## Lateral heat flow in the buried oxide of an SOI transistor

A heated line in a silicon film on buried oxide loses its heat in two stages: the heat spreads along the film, then crosses the oxide to the substrate. The usual thermal resistance rests on the assumption that heat crosses the oxide vertically. When the oxide is thicker than the film, that assumption deserves a calculation of its own.

### Model and conventions

The film has thickness $t_s$ and conductivity $k_s$, the oxide thickness $t_b$ and conductivity $k_b$. The coordinate $x$ runs along the film, perpendicular to the heated line, and $z$ runs downward from the film–oxide interface. The line lies at $x=0$, has length $W$ (the transistor width) and releases the power $P$ evenly over its length and over the film thickness. The premises are:

- The state is steady, and the conductivities are constant.
- Film and oxide are unbounded in $\pm x$. No heat leaves through the top of the film or through the end faces of the strip of width $W$.
- The film temperature is uniform over the film thickness.
- The interface has no thermal resistance, and the bottom of the oxide, $z=t_b$, stays at the substrate temperature.

Temperatures are measured from that of the substrate: $\theta(x)$ in the film and $T(x,z)$ in the oxide, with $T(x,0)=\theta(x)$. The thermal resistance is $R=\theta(0)/P$.

### Where the assumption enters

Let $j(x)$ be the heat flux density from the film into the oxide. The heat balance of the film, per unit width, is

$$k_s t_s\,\theta''(x)-j(x)+\frac{P}{W}\,\delta_{\rm D}(x)=0, \tag{1}$$

where $\delta_{\rm D}$ is the Dirac delta function. To close this equation, $j$ must be expressed through $\theta$. If heat flows vertically in the oxide, each column of oxide conducts independently of its neighbours, and

$$j(x)=\frac{k_b}{t_b}\,\theta(x). \tag{2}$$

This is the one place where the assumption enters. Away from the source, (1) and (2) give $\theta''=\theta/\lambda^2$ with the decay length

$$\lambda=\sqrt{\frac{k_s t_s t_b}{k_b}} .$$

The bounded solution is $\theta=\theta(0)\,e^{-|x|/\lambda}$. Half the power flows to each side, so $P/2=W k_s t_s\,\theta(0)/\lambda$, and the resistance is

$$R_0=\frac{\lambda}{2Wk_s t_s}=\frac{1}{2W}\sqrt{\frac{t_b}{k_b k_s t_s}} . \tag{3}$$

### The first correction

The vertical-flow temperature in the oxide is $T_0=\theta(x)\,(1-z/t_b)$. It varies with $x$, so it drives a lateral flux, whose convergence deposits the power density

$$k_b\,\frac{\partial^2T_0}{\partial x^2}=k_b\,\theta''(x)\left(1-\frac{z}{t_b}\right)$$

at depth $z$. To first order, this heat leaves vertically, through the two faces of the oxide. The extra temperature it causes vanishes at both faces, because the film temperature $\theta$ is held fixed while $j$ is being found. The extra profile of a thin heated layer at depth $z$ is therefore a triangle, and the fluxes to the two faces are inversely proportional to their distances. The fraction $1-z/t_b$ goes up into the film. The returned flux is

$$k_b\theta''\int_0^{t_b}\left(1-\frac{z}{t_b}\right)^2dz=\frac{k_b t_b}{3}\,\theta'' ,$$

and (2) is replaced by

$$j=\frac{k_b}{t_b}\,\theta-\frac{k_b t_b}{3}\,\theta'' . \tag{4}$$

Inserted in (1), the new term adds to the lateral conductance of the film:

$$k_s t_s\;\longrightarrow\;k_s t_s+\tfrac13 k_b t_b .$$

One third of the oxide's sheet conductance acts in parallel with the film. One factor $1-z/t_b$ comes from the lateral temperature gradient at depth $z$, the other from the share of the heat that returns to the film.

Define the ratio

$$\delta=\frac{t_b}{\lambda}=\sqrt{\frac{k_b t_b}{k_s t_s}} .$$

Since $R_0$ varies as $(k_s t_s)^{-1/2}$, the corrected resistance is

$$R_1=\frac{R_0}{\sqrt{1+\delta^2/3}}=R_0\left(1-\frac{\delta^2}{6}+\dots\right). \tag{5}$$

The relative change is $-k_b t_b/(6k_s t_s)$. It is proportional to the oxide thickness and inversely proportional to the film thickness.

### Why the expansion holds at the source

Equation (4) assumes that $\theta$ varies slowly over the distance $t_b$, yet $\theta$ has a kink at the line source. The two-dimensional solution settles whether (5) survives this. With $\theta(x)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\hat\theta(q)\,e^{iqx}\,dq$, Laplace's equation in the oxide and its boundary conditions give

$$\hat T(q,z)=\hat\theta(q)\,\frac{\sinh q(t_b-z)}{\sinh qt_b},\qquad \hat\jmath(q)=k_b\,q\coth(qt_b)\,\hat\theta(q).$$

The film balance (1) then becomes

$$\hat\theta(q)=\frac{P/W}{k_s t_s q^2+k_b q\coth(qt_b)} . \tag{6}$$

Put $u=q\lambda$ and $g(y)=y\coth y$. The temperature at $x=0$, divided by $PR_0$, is

$$\frac{R}{R_0}=\frac2\pi\int_0^\infty\frac{du}{u^2+g(\delta u)} . \tag{7}$$

Replacing $g$ by 1 recovers $R_0$, and replacing it by $1+\delta^2u^2/3$ gives $R_1$. The difference between $R$ and $R_1$ follows from the partial-fraction series

$$y\coth y=1+2\sum_{n=1}^{\infty}\frac{y^2}{y^2+n^2\pi^2}.$$

Together with $\sum n^{-2}=\pi^2/6$ it yields

$$N(y)\equiv1+\frac{y^2}{3}-y\coth y=2\sum_{n=1}^{\infty}\frac{y^4}{n^2\pi^2\,(y^2+n^2\pi^2)}>0 .$$

Subtracting the two integrals gives

$$\frac{R-R_1}{R_0}=\frac2\pi\int_0^\infty\frac{N(\delta u)\,du}{\left[u^2+g(\delta u)\right]\left[u^2(1+\delta^2/3)+1\right]} .$$

The right side is positive. Each bracket exceeds $u^2$, so the integral is smaller than the one with denominator $u^4$. With $y=\delta u$, and with $\int_0^\infty dy/(y^2+n^2\pi^2)=1/(2n)$, that larger integral is

$$\delta^3\int_0^\infty\frac{N(y)}{y^4}\,dy=\delta^3\sum_{n=1}^{\infty}\frac{1}{n^3\pi^2}=\frac{\zeta(3)}{\pi^2}\,\delta^3 .$$

Here $\zeta(3)=\sum n^{-3}$. The resistance is thus enclosed:

$$\frac{1}{\sqrt{1+\delta^2/3}}<\frac{R}{R_0}<\frac{1}{\sqrt{1+\delta^2/3}}+\frac{2\zeta(3)}{\pi^3}\,\delta^3 . \tag{8}$$

The kink changes the resistance at order $\delta^3$, so the term $-\delta^2/6$ stands. As $\delta\to0$ at fixed $y$, the two brackets, multiplied by $\delta^2$ each, both tend to $y^2$. By dominated convergence the upper bound then supplies the next coefficient:

$$\frac{R}{R_0}=1-\frac{\delta^2}{6}+\frac{2\zeta(3)}{\pi^3}\,\delta^3+o(\delta^3). \tag{9}$$

Because $(1+\delta^2/3)^{-1/2}>1-\delta^2/6$ for $\delta>0$, the lower bound in (8) also shows that the first correction overstates the drop in resistance.

### A lower peak and a longer tail

At $q=0$, equation (6) gives the area under the temperature profile,

$$\int_{-\infty}^{\infty}\theta\,dx=\frac{P\,t_b}{W k_b},$$

which is the same with and without lateral flow in the oxide. Lateral flow lowers the peak, since $g(y)>1$ for $y>0$ in (7). With the area unchanged, the film must be warmer somewhere else.

The decay length shows where. A mode $\theta\propto e^{-\kappa x/\lambda}$ for $x>0$ has an oxide temperature proportional to $e^{-\kappa x/\lambda}\sin[\kappa(t_b-z)/\lambda]$. The film balance requires

$$\kappa\tan(\kappa\delta)=\delta .$$

For the slowest mode and small $\delta$, expanding the tangent gives $\kappa^2+\kappa^4\delta^2/3=1$ to order $\delta^2$, hence $\kappa=1-\delta^2/6$. The decay length becomes $\lambda(1+\delta^2/6)$. To this order it grows by the same fraction by which the resistance falls.

### Size for an oxide thicker than the film

Take a film of 1 µm on an oxide of 3 µm. The model uses assumed conductivities of 100 W/(m K) for the film and 1.4 W/(m K) for the oxide, an assumed width $W$ of 100 µm and an assumed power of 0.1 W. The decay length is then $\lambda$ = 14.6 µm, and $\delta$ = 0.205. Vertical flow gives $R_0$ = 732 K/W and a temperature rise of 73.2 K.

The first correction lowers the resistance by 0.70%, which is 5.1 K/W, or 0.51 K in the temperature rise. Although the oxide is three times as thick as the film, what counts is the ratio of the sheet conductances, $\delta^2$ = 0.042, and this is divided by six.

For the numerical value of (7), the substitution $u=\tan\varphi$ gives a finite interval:

$$\frac{R}{R_0}=\frac2\pi\int_0^{\pi/2}\frac{d\varphi}{\sin^2\varphi+g(\delta\tan\varphi)\cos^2\varphi} .$$

The table compares this integral with the expansion. Its second row keeps the oxide and the assumed conductivities and thins the film to 0.1 µm.

| Film thickness (µm) | $\delta$ | Drop of $R$ from $\delta^2/6$ (%) | Drop through order $\delta^3$ (%) | Drop from the integral (%) |
|---|---|---|---|---|
| 1 | 0.205 | 0.700 | 0.633 | 0.633 |
| 0.1 | 0.648 | 7 | 4.89 | 4.97 |

Thinning the film by a factor of ten multiplies the first correction by ten, because the film loses lateral conductance while the oxide keeps its own. For the thicker film, lateral flow in the oxide changes the model's resistance by less than one percent, and equation (3) may be used within that tolerance under the stated premises.

The drop of $R$ below $R_0$ from the integral (7) is compared with the first correction $\delta^2/6$ and with the expansion through order $\delta^3$, as a function of the film thickness. The oxide thickness is held at 3 µm and the conductivities at 100 W/(m K) for the film and 1.4 W/(m K) for the oxide. The first correction alone overstates the drop, increasingly so as the film gets thinner, and the cubic term removes most of the excess.

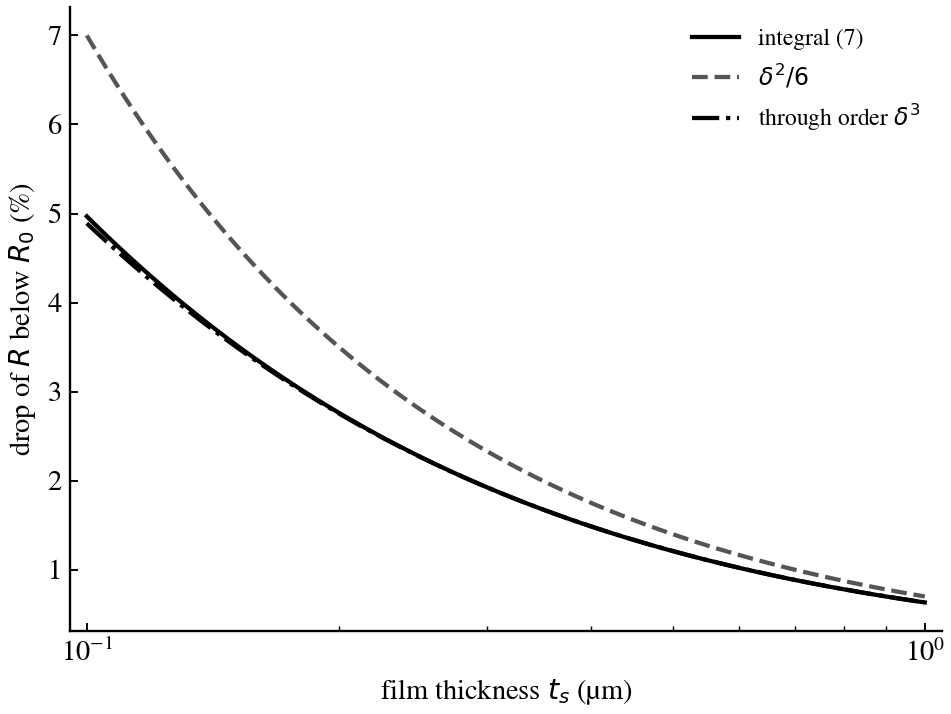

